\section{Field in an Al$_2$O$_3$ gate dielectric on blocking SiC}

\subsection{Problem}

A planar column of a SiC power device consists of a heavily doped n-type substrate, an n-type drift layer of thickness $L = 10\ \mu\mathrm{m}$ and donor density $N = 1.0 \times 10^{16}\ \mathrm{cm^{-3}}$, an Al$_2$O$_3$ gate dielectric of thickness $t = 50\ \mathrm{nm}$, and a metal gate. In the blocking state the substrate, which serves as the drain, is held at a potential $U = 1200\ \mathrm{V}$ above the gate.

The dielectric is taken to be corundum with its $c$ axis normal to the interface. Its static relative permittivity along that axis is $\kappa_{\mathrm{ox}} = 11.614$ (compiled value, Stokey 2021). For the SiC, a relative permittivity $\kappa_s = 10$ along the normal is assumed. The field in any dielectric layer is required to stay at or below an assumed design limit $E_{\mathrm{lim}} = 3\ \mathrm{MV/cm}$. The results that rest on these assumed parameters are those of the model, which has the following premises.

\begin{enumerate}
\item The structure is static and laterally uniform. Each layer is a linear dielectric, and the normal is a principal axis of its permittivity.
\item The depleted part of the drift layer carries the uniform charge density $qN$ of ionised donors, where $q$ is the elementary charge. Any undepleted part is neutral and free of field. No carriers are generated, and no holes collect at the interface.
\item The substrate and the gate are ideal conductors, and contact potentials are set to zero.
\item The dielectric has no volume charge. The interface carries a sheet charge $Q_{\mathrm{it}}$ per unit area, which includes all charge there other than that of the field-induced polarisation and does not change with bias.
\end{enumerate}

The tasks are as follows.

\begin{enumerate}
\item[(a)] Derive the relation between the oxide field $E_{\mathrm{ox}}$, the SiC surface field $E_s$ and $Q_{\mathrm{it}}$.
\item[(b)] Find both fields at the stated voltage for an uncharged interface, and the change in $E_{\mathrm{ox}}$ when the dielectric is made twice as thick.
\item[(c)] Charge trapped at the interface shifts the flat-band voltage by $-2\ \mathrm{V}$ in one sample and by $+2\ \mathrm{V}$ in another. Find the charge and the blocking fields in each.
\item[(d)] Find the positive interface charge that brings the oxide field to $E_{\mathrm{lim}}$ at the stated voltage.
\item[(e)] A model interlayer of assumed thickness $t_1 = 2\ \mathrm{nm}$ and assumed relative permittivity $\kappa_1 = 4$ is inserted between the SiC and the Al$_2$O$_3$, with both of its interfaces uncharged. Find the field in it, and the largest voltage that respects the design limit.
\end{enumerate}

\subsection{Conventions}

The $z$ axis points from the SiC towards the gate. The drift layer occupies $-L<z<0$ and the dielectric $0<z<t$. A field is positive when it points along $+z$, so the surface field $E_s = E(0^-)$ is positive in the blocking state. The symbol $\varepsilon$ denotes an absolute permittivity. With $\varepsilon_0 = 0.08854\ \mathrm{pF/cm}$,
\begin{equation}
\varepsilon_s = \kappa_s\varepsilon_0 = 0.8854\ \mathrm{pF/cm},
\qquad
\varepsilon_{\mathrm{ox}} = \kappa_{\mathrm{ox}}\varepsilon_0 = 1.028\ \mathrm{pF/cm}.
\end{equation}
A sheet charge in $\mu\mathrm{C/cm^2}$ divided by a permittivity in $\mathrm{pF/cm}$ is a field in $\mathrm{MV/cm}$.

\subsection{Solution}

\subsubsection*{(a) The interface condition}

Apply Gauss's law to a box with faces of area $A$ at $z=-\delta$ and $z=+\delta$. By the first premise the displacement $D=\varepsilon E$ is directed along $z$, so no flux crosses the side walls. The outward normal is $+z$ on the upper face and $-z$ on the lower face. The box encloses the sheet charge and a slice of depleted SiC, which gives
\begin{equation}
A\left[\varepsilon_{\mathrm{ox}}E(\delta)-\varepsilon_s E(-\delta)\right]
= A\left(Q_{\mathrm{it}}+qN\delta\right).
\end{equation}
The volume term vanishes as $\delta\to0$. Because the dielectric has no volume charge, its field has the same value $E_{\mathrm{ox}}$ at every height. Hence
\begin{equation}
\varepsilon_{\mathrm{ox}}E_{\mathrm{ox}}=\varepsilon_sE_s+Q_{\mathrm{it}},
\qquad\text{or}\qquad
E_{\mathrm{ox}}=\frac{\varepsilon_s}{\varepsilon_{\mathrm{ox}}}E_s+\frac{Q_{\mathrm{it}}}{\varepsilon_{\mathrm{ox}}}.
\label{eq:gauss}
\end{equation}
At a given positive $E_s$, positive interface charge raises the oxide field and negative charge lowers it. An uncharged interface multiplies the SiC field by
\begin{equation}
\frac{\varepsilon_s}{\varepsilon_{\mathrm{ox}}}=\frac{10}{11.614}=0.861.
\label{eq:ratio}
\end{equation}
This factor is less than one, so in the model the field in the Al$_2$O$_3$ over an uncharged interface is smaller than the field in the SiC beneath it.

\subsubsection*{(b) Fields at a given blocking voltage}

Equation~\eqref{eq:gauss} is one relation between two unknown fields. The applied voltage supplies the second. In the depleted SiC, Gauss's law reads $\varepsilon_s\,dE/dz=qN$, so that
\begin{equation}
E(z)=E_s+\frac{qN}{\varepsilon_s}\,z .
\label{eq:profile}
\end{equation}
The field falls with depth below the interface. The depletion region fills the drift layer if $E(-L)\ge0$, that is, if
\begin{equation}
E_s\ge E_p\equiv\frac{qNL}{\varepsilon_s}
=\frac{1.602\ \mu\mathrm{C/cm^2}}{0.8854\ \mathrm{pF/cm}}
=1.810\ \mathrm{MV/cm}.
\label{eq:punch}
\end{equation}
We solve for this fully depleted state and verify the condition afterwards. The potential of the substrate relative to the gate is the integral of the field from $-L$ to $t$:
\begin{equation}
U=\int_{-L}^{0}E(z)\,dz+E_{\mathrm{ox}}t=E_sL-U_p+E_{\mathrm{ox}}t,
\label{eq:voltage}
\end{equation}
where
\begin{equation}
U_p=\frac{qNL^2}{2\varepsilon_s}=\frac{E_pL}{2}=904.8\ \mathrm{V}.
\end{equation}
Inserting Eq.~\eqref{eq:gauss} into Eq.~\eqref{eq:voltage} gives
\begin{equation}
U+U_p=E_s\ell+\frac{Q_{\mathrm{it}}t}{\varepsilon_{\mathrm{ox}}},
\qquad
\ell\equiv L+\frac{\varepsilon_s}{\varepsilon_{\mathrm{ox}}}t=10.043\ \mu\mathrm{m}.
\label{eq:ell}
\end{equation}
The length $\ell$ is the thickness of SiC that has the same capacitance per unit area as the depleted layer and the dielectric in series. Solving for $E_s$ and returning to Eq.~\eqref{eq:gauss} yields
\begin{equation}
E_s=\frac{1}{\ell}\left(U+U_p-\frac{Q_{\mathrm{it}}t}{\varepsilon_{\mathrm{ox}}}\right),
\label{eq:Es}
\end{equation}
\begin{equation}
E_{\mathrm{ox}}=\frac{\varepsilon_s}{\varepsilon_{\mathrm{ox}}}\,\frac{U+U_p}{\ell}
+f\,\frac{Q_{\mathrm{it}}}{\varepsilon_{\mathrm{ox}}},
\qquad
f\equiv\frac{L}{\ell}=0.9957.
\label{eq:Eox}
\end{equation}
The coefficient of $Q_{\mathrm{it}}$ follows from $1-\varepsilon_st/(\varepsilon_{\mathrm{ox}}\ell)=L/\ell$. Both equations hold under the four premises together with condition~\eqref{eq:punch}.

For the uncharged interface, marked by a superscript $0$,
\begin{equation}
E_s^{0}=\frac{1200\ \mathrm{V}+904.8\ \mathrm{V}}{10.043\ \mu\mathrm{m}}
=2.096\ \mathrm{MV/cm},
\end{equation}
\begin{equation}
E_{\mathrm{ox}}^{0}=0.8610\times2.096\ \mathrm{MV/cm}
=1.804\ \mathrm{MV/cm}.
\end{equation}
The surface field exceeds $E_p$, so the drift layer is fully depleted, as supposed. The oxide field lies below $E_{\mathrm{lim}}$. Of the applied voltage, $E_{\mathrm{ox}}^0t=9.0\ \mathrm{V}$ falls across the dielectric and $E_s^0L-U_p=1191.0\ \mathrm{V}$ across the SiC.

The charges balance as follows. The gate carries $-\varepsilon_{\mathrm{ox}}E_{\mathrm{ox}}^0=-1.856\ \mu\mathrm{C/cm^2}$. The donors contribute $qNL=1.602\ \mu\mathrm{C/cm^2}$, and the face of the substrate carries $\varepsilon_s(E_s^0-E_p)=0.253\ \mu\mathrm{C/cm^2}$. The three terms sum to zero.

With $Q_{\mathrm{it}}=0$, the thickness $t$ enters Eq.~\eqref{eq:Eox} through $\ell$. Doubling $t$ replaces $\ell$ by $2\ell-L=(2-f)\ell$, so
\begin{equation}
\frac{E_{\mathrm{ox}}^0(2t)}{E_{\mathrm{ox}}^0(t)}=\frac{1}{2-f}=0.9957,
\end{equation}
and condition~\eqref{eq:punch} is still met. A dielectric twice as thick therefore lowers the oxide field by $0.43\,\%$. The field changes so little because the drift layer makes up the fraction $f$ of the length $\ell$ that fixes $E_s$.

\subsubsection*{(c) Trapped charge}

At flat band the SiC is neutral and $E_s=0$. Equation~\eqref{eq:gauss} then gives $E_{\mathrm{ox}}=Q_{\mathrm{it}}/\varepsilon_{\mathrm{ox}}$, and the gate lies at the potential $-E_{\mathrm{ox}}t$ relative to the substrate. The interface charge thus shifts the flat-band gate voltage by
\begin{equation}
\Delta V_{\mathrm{FB}}=-\frac{Q_{\mathrm{it}}t}{\varepsilon_{\mathrm{ox}}}.
\label{eq:fb}
\end{equation}
A negative shift corresponds to positive charge. The magnitude of the charge in both samples is
\begin{equation}
|Q_{\mathrm{it}}|=\frac{\varepsilon_{\mathrm{ox}}}{t}\,|\Delta V_{\mathrm{FB}}|
=0.2057\ \mu\mathrm{F/cm^2}\times2\ \mathrm{V}
=0.411\ \mu\mathrm{C/cm^2},
\end{equation}
which amounts to $2.57 \times 10^{12}$ elementary charges per $\mathrm{cm^2}$.

By the fourth premise the same charge is present under blocking. Substituting Eq.~\eqref{eq:fb} into Eqs.~\eqref{eq:Es} and \eqref{eq:Eox} expresses both fields through the shift:
\begin{equation}
E_s=E_s^0+\frac{\Delta V_{\mathrm{FB}}}{\ell},
\qquad
E_{\mathrm{ox}}=E_{\mathrm{ox}}^0-f\,\frac{\Delta V_{\mathrm{FB}}}{t}.
\label{eq:shift}
\end{equation}
The oxide field changes in magnitude by
\begin{equation}
f\,\frac{|\Delta V_{\mathrm{FB}}|}{t}=0.9957\times\frac{2\ \mathrm{V}}{50\ \mathrm{nm}}
=0.398\ \mathrm{MV/cm},
\end{equation}
while the surface field changes in the opposite sense by $1.99\ \mathrm{kV/cm}$. The results are collected below, and each row satisfies condition~\eqref{eq:punch}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Delta V_{\mathrm{FB}}$ (V) & $Q_{\mathrm{it}}$ ($\mu\mathrm{C/cm^2}$) & $E_s$ (MV/cm) & $E_{\mathrm{ox}}$ (MV/cm) & $E_{\mathrm{ox}}/E_s$ \\
\hline
$-2$ & $+0.411$ & $2.094$ & $2.203$ & $1.052$ \\
$0$ & $0$ & $2.096$ & $1.804$ & $0.861$ \\
$+2$ & $-0.411$ & $2.098$ & $1.406$ & $0.670$ \\
\hline
\end{tabular}
\end{center}

The unequal response of the two fields reflects where the countercharge sits. At fixed $U$, Eq.~\eqref{eq:Eox} shows that the gate charge $-\varepsilon_{\mathrm{ox}}E_{\mathrm{ox}}$ changes by $-fQ_{\mathrm{it}}$. The remainder, $-(1-f)Q_{\mathrm{it}}$, appears on the substrate and is $0.43\,\%$ of the total. In the sample with positive charge the oxide field exceeds the SiC surface field, although the permittivity ratio of Eq.~\eqref{eq:ratio} is less than one. Both samples stay below the design limit.

\subsubsection*{(d) Charge that reaches the design limit}

The oxide field in Eq.~\eqref{eq:Eox} rises linearly with $Q_{\mathrm{it}}$. Setting it equal to $E_{\mathrm{lim}}$ gives
\begin{equation}
\begin{split}
Q_{\max}&=\frac{\varepsilon_{\mathrm{ox}}\left(E_{\mathrm{lim}}-E_{\mathrm{ox}}^0\right)}{f}\\
&=\frac{1.028\ \mathrm{pF/cm}\times1.196\ \mathrm{MV/cm}}{0.9957}
=1.23\ \mu\mathrm{C/cm^2}.
\end{split}
\end{equation}
This is $7.71 \times 10^{12}$ elementary charges per $\mathrm{cm^2}$. By Eq.~\eqref{eq:fb} it corresponds to a flat-band shift of $-6.00\ \mathrm{V}$. Equation~\eqref{eq:shift} then gives $E_s=2.090\ \mathrm{MV/cm}$, which is above $E_p$, so the fully depleted solution applies. A more negative shift puts the oxide field above the limit at the stated voltage.

\subsubsection*{(e) An interlayer of lower permittivity}

Let $\varepsilon_1=\kappa_1\varepsilon_0$, and let $E_1$ be the field in the interlayer. The argument of part (a), applied to each of the two uncharged interfaces, shows that the displacement is the same on both sides of each:
\begin{equation}
\varepsilon_sE_s=\varepsilon_1E_1=\varepsilon_{\mathrm{ox}}E_{\mathrm{ox}}.
\label{eq:stack}
\end{equation}
The interlayer therefore multiplies the SiC field by $\varepsilon_s/\varepsilon_1=2.5$. This factor contains neither the thickness of the interlayer nor any property of the Al$_2$O$_3$ above it. The voltage across the two dielectrics is
\begin{equation}
E_1t_1+E_{\mathrm{ox}}t=E_{\mathrm{ox}}t_{\mathrm{eff}},
\qquad
t_{\mathrm{eff}}=t+\frac{\varepsilon_{\mathrm{ox}}}{\varepsilon_1}t_1=55.8\ \mathrm{nm}.
\end{equation}
The solution of part (b) carries over with $t_{\mathrm{eff}}$ in place of $t$. Equation~\eqref{eq:ell} now gives $\ell=10.048\ \mu\mathrm{m}$, and Eq.~\eqref{eq:Es} gives $E_s=2.095\ \mathrm{MV/cm}$, again above $E_p$. From Eq.~\eqref{eq:stack},
\begin{equation}
E_1=5.24\ \mathrm{MV/cm},
\qquad
E_{\mathrm{ox}}=1.80\ \mathrm{MV/cm}.
\end{equation}
The Al$_2$O$_3$ remains below the design limit, but the interlayer exceeds it.

Since $\varepsilon_1<\varepsilon_{\mathrm{ox}}$, the interlayer carries the larger of the two dielectric fields at every blocking voltage, and it sets the permitted voltage. The condition $E_1\le E_{\mathrm{lim}}$ restricts the surface field to at most
\begin{equation}
E_s^{*}=\frac{\varepsilon_1}{\varepsilon_s}E_{\mathrm{lim}}=1.20\ \mathrm{MV/cm}.
\end{equation}
This is below $E_p$, so condition~\eqref{eq:punch} is not met and the voltage has to be found for a partly depleted layer. The field of Eq.~\eqref{eq:profile} reaches zero at the depth
\begin{equation}
W=\frac{\varepsilon_sE_s^{*}}{qN}=6.63\ \mu\mathrm{m},
\end{equation}
and the SiC below that depth is free of field. The triangular field profile takes up the voltage $E_s^*W/2$. The Al$_2$O$_3$ carries the field $E_{\mathrm{ox}}^*=\varepsilon_1E_{\mathrm{lim}}/\varepsilon_{\mathrm{ox}}=1.03\ \mathrm{MV/cm}$. Adding the voltages across the three layers gives
\begin{equation}
\begin{split}
U^{*}&=\frac{\varepsilon_s\,(E_s^{*})^2}{2qN}+E_{\mathrm{lim}}t_1+E_{\mathrm{ox}}^{*}t\\
&=397.9\ \mathrm{V}+0.6\ \mathrm{V}+5.2\ \mathrm{V}
=403.7\ \mathrm{V}.
\end{split}
\label{eq:Ustar}
\end{equation}
The voltage across each layer increases with $E_s$, so $U^*$ is the largest voltage that respects the limit. It is $34\,\%$ of the stated blocking voltage.

The limit that the interlayer sets on the voltage is seen in the plot of the three fields against $U$, for uncharged interfaces, $t_1=2\ \mathrm{nm}$, $\kappa_1=4$ and $t=50\ \mathrm{nm}$. The fields keep the fixed ratios of Eq.~\eqref{eq:stack} and rise nearly as $\sqrt{U}$ until the drift layer is fully depleted at $913.5\ \mathrm{V}$, and linearly beyond. The interlayer field crosses $E_{\mathrm{lim}}$ at $U^*$, well within the partly depleted range, while the field in the Al$_2$O$_3$ stays below the limit up to the full $1200\ \mathrm{V}$.

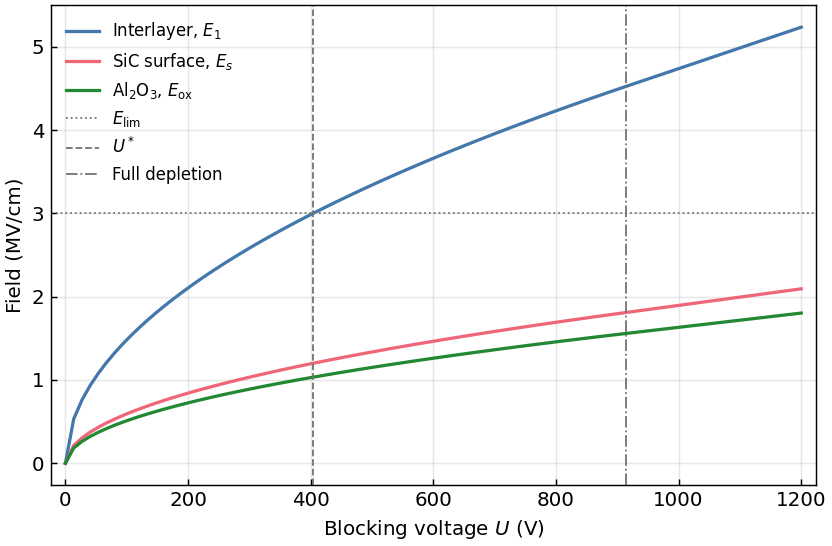

To meet the limit at the full voltage by thickening the Al$_2$O$_3$, the fields in Eq.~\eqref{eq:Ustar} must keep their values while the added material takes up the difference $U-U^*$. The required thickness is
\begin{equation}
t^{*}=t+\frac{U-U^{*}}{E_{\mathrm{ox}}^{*}}=7.76\ \mu\mathrm{m},
\end{equation}
which is $155$ times the given one. With the given thicknesses, the model column at $1200\ \mathrm{V}$ meets the design limit when the Al$_2$O$_3$ lies directly on an uncharged SiC surface, where its field is $1.80\ \mathrm{MV/cm}$, and exceeds the limit by a factor of $1.75$ when the interlayer is present.